Dear colleague,

In the quasi-static Burton–Cabrera–Frank (BCF) model, a train of straight, equidistant steps that are perfect sinks for adatoms moves with the velocity

$$v=2\Omega x_s\left(F-\frac{c_{\rm eq}}{\tau}\right)\tanh\frac{L}{2x_s},\qquad x_s=\sqrt{D\tau}. \tag{1}$$

I derive this below from five premises, which also define the symbols. I then find the leading correction to the last premise and evaluate the result for a model of your Ge(111) surface with the beam shut off.

**Premises**

1. The surface is an infinite staircase of straight, parallel steps of equal height and spacing $L$, descending toward positive $X$. The area per atom of the layer that one step adds or removes is $\Omega$. A positive velocity means motion toward positive $X$, which is growth; a negative one means sublimation.

2. The terraces carry a dilute gas of non-interacting adatoms, $c$ per unit area. Atoms arrive and stick at the uniform rate $F$ per unit area, diffuse with the coefficient $D$, and desorb with the probability $1/\tau$ per unit time. The temperature is uniform and constant. No islands or vacancies form on the terraces and no atoms evaporate directly from a step, so the crystal gains and loses atoms through the exchange of adatoms at the steps.

3. The steps are perfect sinks, and by the same token perfect sources. On both sides of a step the adatom density is held at $c_{\rm eq}$, the density in equilibrium with a straight step. It is taken to be independent of $L$.

4. The motion is steady. All steps have the same constant velocity $v$, and all terraces carry the same density profile, which travels with them.

5. The profile is quasi-static: it is calculated as if the steps stood still.

**The equation on a terrace**

The adatom current along $X$, per unit length of step, is $j=-D\,\partial c/\partial X$ by Fick's law. The number of adatoms in a narrow strip parallel to the steps changes through the difference of the currents at its two edges, through arrival and through desorption. Hence

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial X^2}+F-\frac{c}{\tau}. \tag{2}$$

By premise 4 the density is a function of $x=X-vt$, so that $\partial c/\partial t=-vc'$, with a prime for $d/dx$. I put the origin of $x$ in the middle of one terrace. With premise 3 the problem on that terrace is

$$Dc''+vc'+F-\frac{c}{\tau}=0,\qquad c(\pm L/2)=c_{\rm eq}. \tag{3}$$

The length $x_s$ has a direct meaning. On a surface without steps, an adatom that lives for a time $t$ acquires a mean square displacement $2Dt$ along $X$. Its lifetime has the probability density $e^{-t/\tau}/\tau$, so the average over lifetimes is

$$\int_0^\infty 2Dt\,\frac{e^{-t/\tau}}{\tau}\,dt=2D\tau=2x_s^2.$$

Thus $x_s$ sets the distance over which an adatom diffuses before it desorbs.

**The atom count at a step**

A step that advances by $v\,dt$ covers the area $v\,dt$ per unit length, and so takes up $v\,dt/\Omega$ atoms per unit length. These must cross two lines that move with the step, one on either side of it. The current across a line moving with velocity $v$ is

$$J=-Dc'-vc.$$

Consider the step at $x=L/2$. Its upper terrace is our terrace, which delivers $J(L/2)$. Its lower terrace is the next one to the right. By premise 4 the current at the left end of that terrace equals $J(-L/2)$, and since the step lies to its left, it delivers $-J(-L/2)$. Therefore $v/\Omega=J(L/2)-J(-L/2)$. The two terms $vc$ cancel, because $c=c_{\rm eq}$ at both ends, and we are left with

$$v=\Omega D\left[c'(-L/2)-c'(L/2)\right]. \tag{4}$$

Equations (3) and (4) rest on premises 1 to 4 and together determine the profile and the velocity.

**The quasi-static profile**

Premise 5 removes the term $vc'$ from (3). The constant $F\tau$ solves the remaining differential equation; it is the density at which arrival and desorption balance. The departure $u=c-F\tau$ then obeys

$$u''=\frac{u}{x_s^2},$$

with the general solution $u=A\cosh(x/x_s)+B\sinh(x/x_s)$. In terms of the reduced half-width of the terrace,

$$z=\frac{L}{2x_s},$$

the two boundary conditions read

$$A\cosh z\pm B\sinh z=c_{\rm eq}-F\tau.$$

Their difference gives $B=0$, and their sum gives $A=(c_{\rm eq}-F\tau)/\cosh z$. The solution is therefore unique:

$$c(x)=F\tau-(F\tau-c_{\rm eq})\frac{\cosh(x/x_s)}{\cosh z}. \tag{5}$$

The ratio of the hyperbolic cosines lies between 0 and 1, so the density lies between $c_{\rm eq}$ and $F\tau$. It has a maximum in the middle of the terrace when $F\tau>c_{\rm eq}$, and a minimum there when $F\tau<c_{\rm eq}$.

**The velocity**

Differentiating (5) gives

$$c'(x)=-\frac{F\tau-c_{\rm eq}}{x_s}\,\frac{\sinh(x/x_s)}{\cosh z}.$$

At the two ends of the terrace, using $D/x_s=x_s/\tau$, we find

$$Dc'(-L/2)=-Dc'(L/2)=x_s\left(F-\frac{c_{\rm eq}}{\tau}\right)\tanh z.$$

The upper and the lower terrace thus feed a step with equal currents. Inserting both in (4) produces the factor 2 in

$$v=2\Omega x_s\left(F-\frac{c_{\rm eq}}{\tau}\right)\tanh z,$$

which is (1). The steps stand still at $F=c_{\rm eq}/\tau$, where the profile is flat and the beam replaces the atoms that desorb. This identifies $c_{\rm eq}/\tau$ as the equilibrium desorption flux. A larger $F$ makes the steps advance, and a smaller one makes them retreat.

You can confirm the factor 2 by counting atoms over a whole terrace. The mean of (5) is

$$\bar c=\frac1L\int_{-L/2}^{L/2}c\,dx=F\tau-(F\tau-c_{\rm eq})\,\eta,\qquad \eta=\frac{\tanh z}{z}.$$

Per unit length of step, the terrace receives $FL$ atoms per unit time and loses $\bar cL/\tau$ to the vacuum. In steady motion the difference goes into the crystal, so

$$v=\Omega L\left(F-\frac{\bar c}{\tau}\right)=\Omega L\left(F-\frac{c_{\rm eq}}{\tau}\right)\eta. \tag{6}$$

Since $L\eta=2x_s\tanh z$, this agrees with (1). One step passes a fixed point in each interval $L/|v|$, which is therefore the time to add or remove one layer.

**Narrow and wide terraces**

The derivative of $\tanh z$ is $1-\tanh^2z$. It does not exceed 1, so $\tanh z\le z$ for $z\ge0$. The derivative is then at least $1-z^2$, and integrating gives $\tanh z\ge z-z^3/3$. Dividing by $z$, we obtain

$$0\le1-\eta\le\frac{z^2}{3}=\frac{L^2}{12x_s^2}. \tag{7}$$

For $L\ll x_s$, equation (6) therefore becomes

$$v\simeq\Omega L\left(F-\frac{c_{\rm eq}}{\tau}\right). \tag{8}$$

Each step takes up the net flux falling on a full terrace width, and $D$ has dropped out. The velocity is proportional to $L$, so the time per layer is independent of the spacing. Desorption remains present through the term $c_{\rm eq}/\tau$.

For wide terraces, write

$$1-\tanh z=\frac{2}{e^{2z}+1}<2e^{-L/x_s}. \tag{9}$$

For $L\gg x_s$ the velocity thus approaches that of an isolated step,

$$v_\infty=2\Omega x_s\left(F-\frac{c_{\rm eq}}{\tau}\right). \tag{10}$$

This is the net flux on a strip of width $x_s$ on either side of the step. The velocity is now independent of the spacing, and the time per layer grows in proportion to $L$.

**The correction to the quasi-static premise**

I now keep the term $vc'$ in (3). Define

$$s=\frac{x}{x_s},\qquad P=\frac{vx_s}{2D},\qquad Q=\sqrt{1+P^2},\qquad \epsilon=\Omega(F\tau-c_{\rm eq}),$$

and write $c=F\tau-(F\tau-c_{\rm eq})\,w(s)$. With a subscript $s$ on $w$ for a derivative, (3) becomes

$$w_{ss}+2Pw_s-w=0,\qquad w(\pm z)=1.$$

Its exponential solutions have the exponents $(-P\pm Q)s$. The combination that meets both boundary conditions is

$$w=\frac{e^{-P(z+s)}\sinh[Q(z-s)]+e^{P(z-s)}\sinh[Q(z+s)]}{\sinh 2Qz}.$$

Its slopes at the two ends are

$$w_s(\pm z)=-P\pm Q\,\frac{\cosh 2Qz-e^{\mp2Pz}}{\sinh 2Qz}.$$

Equation (4) reads $2P=\epsilon\,[w_s(z)-w_s(-z)]$ in these variables, so

$$P=\epsilon\,G(P),\qquad G(P)=Q\,\frac{\cosh 2Qz-\cosh 2Pz}{\sinh 2Qz}. \tag{11}$$

Replacing $G(P)$ by $G(0)=\tanh z$ returns (1). Because $G$ is even in $P$, it has no term of first order. To find the second-order term, split it as

$$G=Q\tanh Qz-Q\,\frac{\cosh 2Pz-1}{\sinh 2Qz}.$$

With $Q=1+P^2/2+O(P^4)$, the first part is $\tanh z+\tfrac12P^2(\tanh z+z/\cosh^2z)$ and the subtracted part is $2P^2z^2/\sinh 2z$, both up to terms of order $P^4$. Taking out the factor $\tanh z$ gives

$$G=\tanh z\left[1+\tfrac12KP^2+O(P^4)\right],\qquad K=1+\frac{2z}{\sinh 2z}-\frac{2z^2}{\sinh^2z}.$$

At $\epsilon=0$ the derivative of $P-\epsilon G$ with respect to $P$ equals 1. By the implicit function theorem, (11) has a unique solution near $P=0$ for small $\epsilon$, and it starts as $P=\epsilon\tanh z$. Substituting this in the bracket, and calling the velocity (1) $v_{\rm BCF}$, we have at fixed $z$

$$\frac{v}{v_{\rm BCF}}=1+\tfrac12K\epsilon^2\tanh^2z+O(\epsilon^4). \tag{12}$$

Since $0<y/\sinh y<1$ for $y>0$, we have $-1<K<2$. The leading relative correction is therefore smaller in magnitude than $\epsilon^2$ at any spacing. Equation (1) is the leading term of the solution under premises 1 to 4 for $|\epsilon|\ll1$.

**With the beam shut off**

Set $F=0$ and let $\theta=\Omega c_{\rm eq}$ be the equilibrium adatom coverage. Then $\epsilon=-\theta$, so the diluteness of premise 2 already makes $|\epsilon|$ small. Equations (1) and (5) become

$$v=-\frac{2x_s\theta}{\tau}\tanh z,\qquad c(x)=c_{\rm eq}\frac{\cosh(x/x_s)}{\cosh z}. \tag{13}$$

The steps retreat and emit adatoms, which desorb from the terraces. The mean density is $\eta c_{\rm eq}$, so the surface sublimates at the fraction $\eta$ of the equilibrium desorption flux, and one layer is removed in the time $\tau/(\theta\eta)$.

You can obtain $x_s$ from two step trains with spacings $L$ and $2L$ at the same temperature. The identity $\tanh 2z=2\tanh z/(1+\tanh^2z)$ gives

$$r=\frac{v(2L)}{v(L)}=\frac{2}{1+\tanh^2z},\qquad x_s=\frac{L}{2\,\operatorname{artanh}\sqrt{2/r-1}}. \tag{14}$$

Either velocity then yields $\theta/\tau$ through (13).

**A numerical illustration for Ge(111)**

I model the surface as an unreconstructed (111) face of the diamond lattice at $T$ = 1100 K, with an assumed cubic lattice parameter $a$ = 0.57 nm. The steps are taken to be one bilayer high, $b=a/\sqrt3$ = 0.329 nm. The cubic cell holds eight atoms, so $\Omega b=a^3/8$ and $\Omega=\sqrt3\,a^2/8$ = 0.0703 nm². This area counts both atoms of the bilayer in each surface cell.

Adatoms are assumed to make uncorrelated hops of length $a/\sqrt2$ on a triangular lattice, at the total rate $\Gamma$. Their mean square displacement in the plane is $\Gamma ta^2/2=4Dt$, so $D=\Gamma a^2/8$. For the rates and the coverage I assume

$$\Gamma=\nu e^{-E_d/k_BT},\qquad \frac1\tau=\nu e^{-E_a/k_BT},\qquad \theta=e^{-E_f/k_BT}.$$

The assumed energies are $E_d$ = 0.9 eV for a hop, $E_a$ = 2.5 eV for the desorption of an adatom, and $E_f$ = 1.0 eV for its formation from a step. The common prefactor is assumed to be $\nu=k_B\Theta_D/h$, where $k_B$ and $h$ are the Boltzmann and Planck constants. The Debye temperature of Ge, $\Theta_D$ = 373 K (compiled value, Råsander 2015), gives $\nu$ = 7.77 × 10¹² s⁻¹. The numbers that follow rest on these assumptions and belong to the model, not to real germanium.

They are $D$ = 2.38 × 10⁻⁷ cm²/s, $\tau$ = 0.0366 s and $\theta$ = 2.62 × 10⁻⁵, so that $x_s$ = 932 nm. The leading relative correction in (12) is smaller than $\theta^2$ = 6.9 × 10⁻¹⁰. An isolated step moves with $v_\infty$ = −1.34 nm/s, and (13) gives for four spacings:

| $L$ (nm) | $z$ | $v$ (nm/s) | $\eta$ | $c(0)/c_{\rm eq}$ | Time per bilayer (s) |
|---|---|---|---|---|---|
| 100 | 0.0536 | −0.0715 | 0.999 | 0.999 | 1400 |
| 1000 | 0.536 | −0.654 | 0.914 | 0.872 | 1530 |
| 2000 | 1.07 | −1.06 | 0.737 | 0.613 | 1900 |
| 10000 | 5.36 | −1.34 | 0.186 | 0.00938 | 7490 |

In the first row the speed falls short of the narrow-terrace law (8) by 0.096 per cent, within the bound (7). In the last row it falls short of the isolated-step speed by the fraction 4.4 × 10⁻⁵, and (8) would overestimate it by a factor of 5.36. Between the two middle rows, doubling the spacing multiplies the speed by $r$ = 1.613, from which (14) returns the diffusion length $x_s$ = 932 nm.

The speed of the retreating steps first rises in proportion to $L$ and then levels off at $|v_\infty|$ = 1.34 nm/s, as you can see in the plot of (13) for this model at $T$ = 1100 K and $F=0$, with the four rows of the table marked. The limiting laws (8) and (10) both lie above the curve and cross at $L=2x_s$ = 1860 nm, where the speed is the fraction $\tanh 1$ = 0.762 of either.

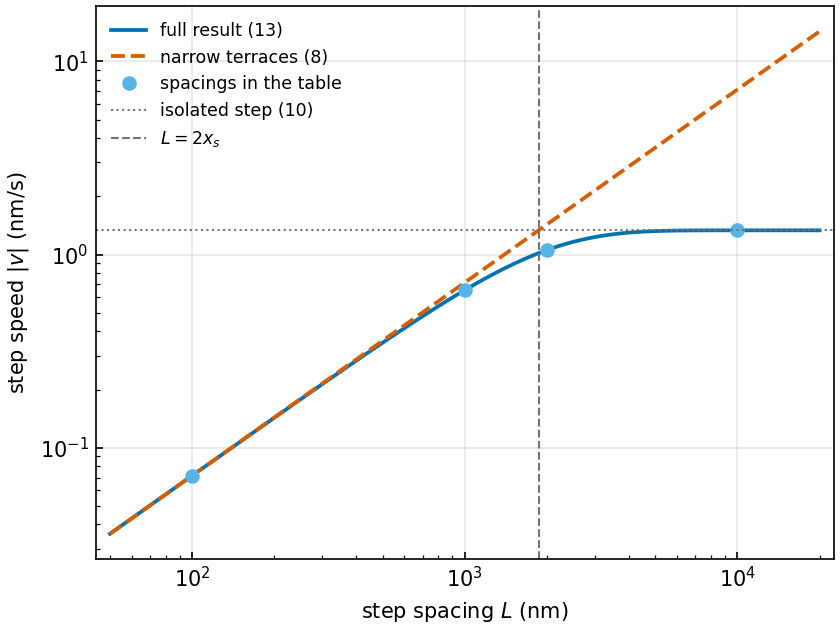

